Strictly correlated electrons: four electrons in a parabolic quantum wire

Problem

N = 4 electrons move on the x axis of a model semiconductor wire of zero thickness, in the trap ½mω²x². Assumed parameters: effective mass m = 0.07 mₑ, relative permittivity εᵣ = 13, ħω = 0.05 meV. The repulsion is

V_ee = Σ_(j<k) κ/|x_j − x_k|,  κ = e²/(4πε₀εᵣ).

The strictly-correlated-electron (SCE) functional V_SCE[n] is the least mean of V_ee over all N-electron position distributions with density n. Model low density by the strong-interaction limit: drop the kinetic energy, leaving V_SCE[n] + U[n] with U = ½mω² ∫ n x² dx. Assume the trial density

n(x) = (2/a) sech²(x/a).  (1)

(a) Derive the force equation for v_SCE = δV_SCE/δn. Show that V_ee − Σ_k v_SCE(x_k) is constant and minimal on the co-motion manifold.
(b) Derive the large-x form of v_SCE and the virial relation.
(c) Find the width a of least energy, and V_SCE at that width.
(d) Evaluate v_SCE and check (a) and (b) numerically.

Solution

Premises for (a) and (b): N ≥ 2, pure Coulomb repulsion on a line, n continuous and positive with ∫ n dx = N. Integrals without limits run over the whole line. Convention: v_SCE(+∞) = 0.

(a) Co-motion functions and force equation

Let s(x) be the integral of n from −∞ to x, and X(s) its inverse, 0 < s < N. The co-motion manifold consists of the configurations

x_k(t) = X(t + k − 1),  k = 1, …, N,  0 < t < 1.  (2)

Neighbours are separated by one electron's worth of density. Take t uniformly distributed. Since ds = n dx, for any function h

∫₀¹ Σ_k h(x_k(t)) dt = ∫ n h dx,  (3)

so this distribution has density n. An electron at x has its partners at the co-motion functions

f_i(x) = X((s(x) + i − 1) mod N),  i = 2, …, N.

They exert on it the force F(x), counted positive along +x. Define a potential v by v(+∞) = 0 and

v′(x) = −F(x) = −κ Σ_(i=2..N) (x − f_i)/|x − f_i|³.  (4)

For arbitrary positions define the classical energy

E = V_ee − Σ_k v(x_k).

With F_k the Coulomb force on electron k from the other electrons at their actual positions,

∂E/∂x_k = F(x_k) − F_k.  (5)

Constancy. On the manifold the other electrons sit at the f_i, so (5) vanishes for every k. Hence E has one value E₀ for all t.

Minimality. Take any configuration x₁ < … < x_N and put t_k = s(x_k) − (k − 1). Let k label the largest t_k. Then:

• s(x_j) ≤ s(x_k) + j − k for all j. Counting outward from x_k, each right neighbour is no farther away than the co-motion partner of the same rank, and each left neighbour is no nearer.
• t_k ≥ t₁ > 0. So x_k has at least k − 1 co-motion partners on its left and at most N − k on its right.

The repulsion falls with distance. The actual push to the right is therefore no stronger, and the push to the left no weaker, than in co-motion: F_k ≤ F(x_k), so ∂E/∂x_k ≥ 0. The mirror argument gives ∂E/∂x_k ≤ 0 for the smallest t_k.

Now lower the largest t_k, moving tied values together, until none exceeds ½. Then raise the smallest in the same way until all equal ½. The electrons keep their order, E does not rise, and the path ends on the manifold. Thus

E ≥ E₀ for every configuration.  (6)

Identification of v. Average (6) over any N-electron distribution, of density ñ:

⟨V_ee⟩ ≥ E₀ + ∫ ñ v dx.

For ñ = n the distribution (2) attains this bound, so it is a minimiser:

V_SCE[n] = ∫₀¹ V_ee(t) dt = E₀ + ∫ n v dx,  (7)

where V_ee(t) is the repulsion in configuration (2). Minimising at fixed ñ and subtracting (7),

V_SCE[ñ] − V_SCE[n] ≥ ∫ (ñ − n) v dx.

Put ñ = n ± λδn with ∫ δn dx = 0, and let λ → 0. The two signs force the first variation, where it exists, to equal ∫ v δn dx. So v = v_SCE, with the free constant fixed by the convention, and (4) is the SCE force equation.

(b) Tail and virial relation

As x → +∞, s → N and f_i → X(i − 1). These N − 1 positions are finite, so (4) gives x²v′ → −(N − 1)κ. Integrating inward from infinity,

v_SCE(x) ≃ (N − 1)κ/x.  (8)

Next apply (3) to h = xF(x). On the manifold F(x_k) = F_k, and the two terms of each pair combine:

Σ_k x_k F_k = κ Σ_(j<k) (x_k − x_j)²/|x_k − x_j|³ = V_ee(t).

Integration over t, with (7), gives the virial relation

V_SCE = −∫ n x v_SCE′ dx.  (9)

(c) Width and energy

For the density (1),

s(x) = 2[1 + tanh(x/a)],  X(s) = (a/2) ln[s/(4 − s)].

The points s = 1, 2, 3 lie at x = −b, 0, b, with b = (a/2) ln 3. The scaled positions ξ_k = x_k/a are

ξ₁ = ½ ln[t/(4 − t)],  ξ₂ = ½ ln[(1 + t)/(3 − t)],
ξ₃ = ½ ln[(2 + t)/(2 − t)],  ξ₄ = ½ ln[(3 + t)/(1 − t)].

By (7) and numerical quadrature,

V_SCE = Cκ/a,  C = ∫₀¹ Σ_(j<k) (ξ_k − ξ_j)⁻¹ dt = 6.527.

Since ∫ n x² dx = π²a²/3, the trap energy is U = π²mω²a²/6. The sum V_SCE + U is convex in a, and its derivative vanishes at

a³ = 3Cκ/(π²mω²).

With κ = 110.8 meV nm and mω² = 2.30 × 10⁻⁶ meV/nm²:

a = 457 nm,  b = 251 nm,  κ/a = 0.242 meV,
V_SCE = 1.581 meV,  U = 0.790 meV.

The stationarity condition reads V_SCE = 2U. By (9) this is ∫ n x (mω²x + v_SCE′) dx = 0: the virials of trap force and repulsion cancel.

The central spacing is 1/n(0) = a/2 = 229 nm. This is 23.3 times the effective Bohr radius ħ²/(mκ) = 9.83 nm.

(d) Potential and checks

The density is even, so F is odd and v_SCE is even. From (4), v_SCE(x) is the integral of F from x to ∞. For x > b all three partners lie to the left; for 0 < x < b two lie to the left and one to the right. Quadrature gives:

x | v_SCE (meV) | x v_SCE/(3κ)
0 | 1.481 | 0
b | 1.153 | 0.8714
2b | 0.702 | 1.0614
3a | 0.248 | 1.0226
10a | 0.073 | 1.0020

Tail. At large x the partners approach −b, 0, b, with deviations proportional to 4 − s ≃ 4 exp(−2x/a). Up to exponentially small terms,

v_SCE = κ[1/(x + b) + 1/x + 1/(x − b)] = (3κ/x)[1 + 2b²/(3x²) + …].

The leading term is (8) with N − 1 = 3. At x = 10a the last bracket is 1.0020, as in the table.

The approach to the tail (8) is shown on logarithmic axes, where v_SCE from the force equation (4) is plotted with 3κ/x for the density (1) at a = 457 nm. For x < b the partners push from both sides, and v_SCE levels off toward its central value of 1.481 meV. Beyond b all three lie to the left, and the potential crosses 3κ/x and then approaches it from above.

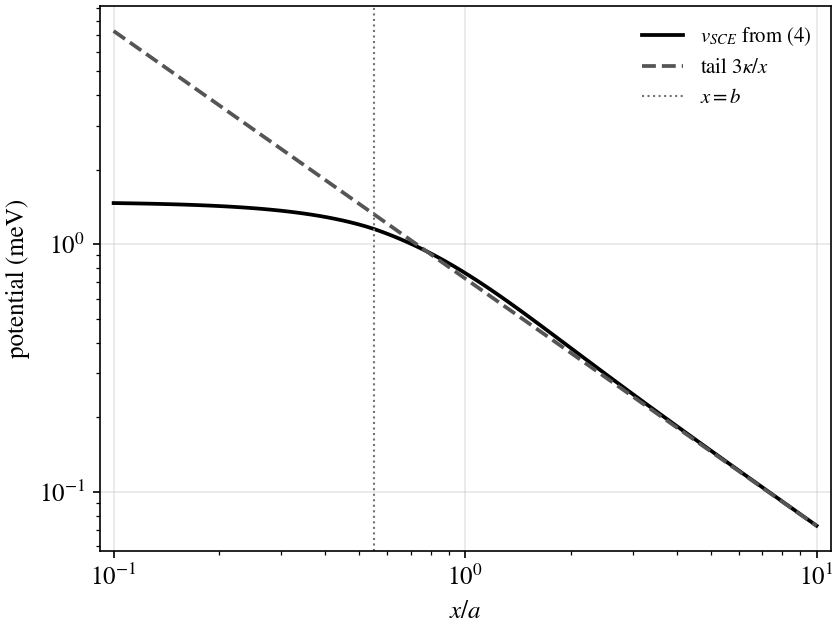

Classical energy. The first three rows lie on the manifold; for t → 1 the electrons are at −b, 0, b, +∞. The last row lies off it.

Configuration | V_ee (meV) | Σ v_SCE (meV) | E (meV)
t = 1/4 | 1.611 | 4.296 | -2.684
t = 1/2 | 1.668 | 4.352 | -2.684
t → 1 | 1.102 | 3.786 | -2.684
(−b, 0, b, 2b) | 1.910 | 4.488 | -2.578

V_ee changes along the manifold while E stays at E₀ = -2.684 meV. The last configuration lies 0.106 meV higher, in accord with (6).

Energy from the potential. Integration by parts gives

∫ n v_SCE dx = 2 ∫₀^∞ (s − 2) F dx = 4.265 meV.

Adding E₀, as in (7), yields 1.581 meV. The virial integral (9) is

−∫ n x v_SCE′ dx = 2 ∫₀^∞ n x F dx = 1.581 meV.

Both reproduce the value of part (c), V_SCE = 1.581 meV, for the model wire with density (1).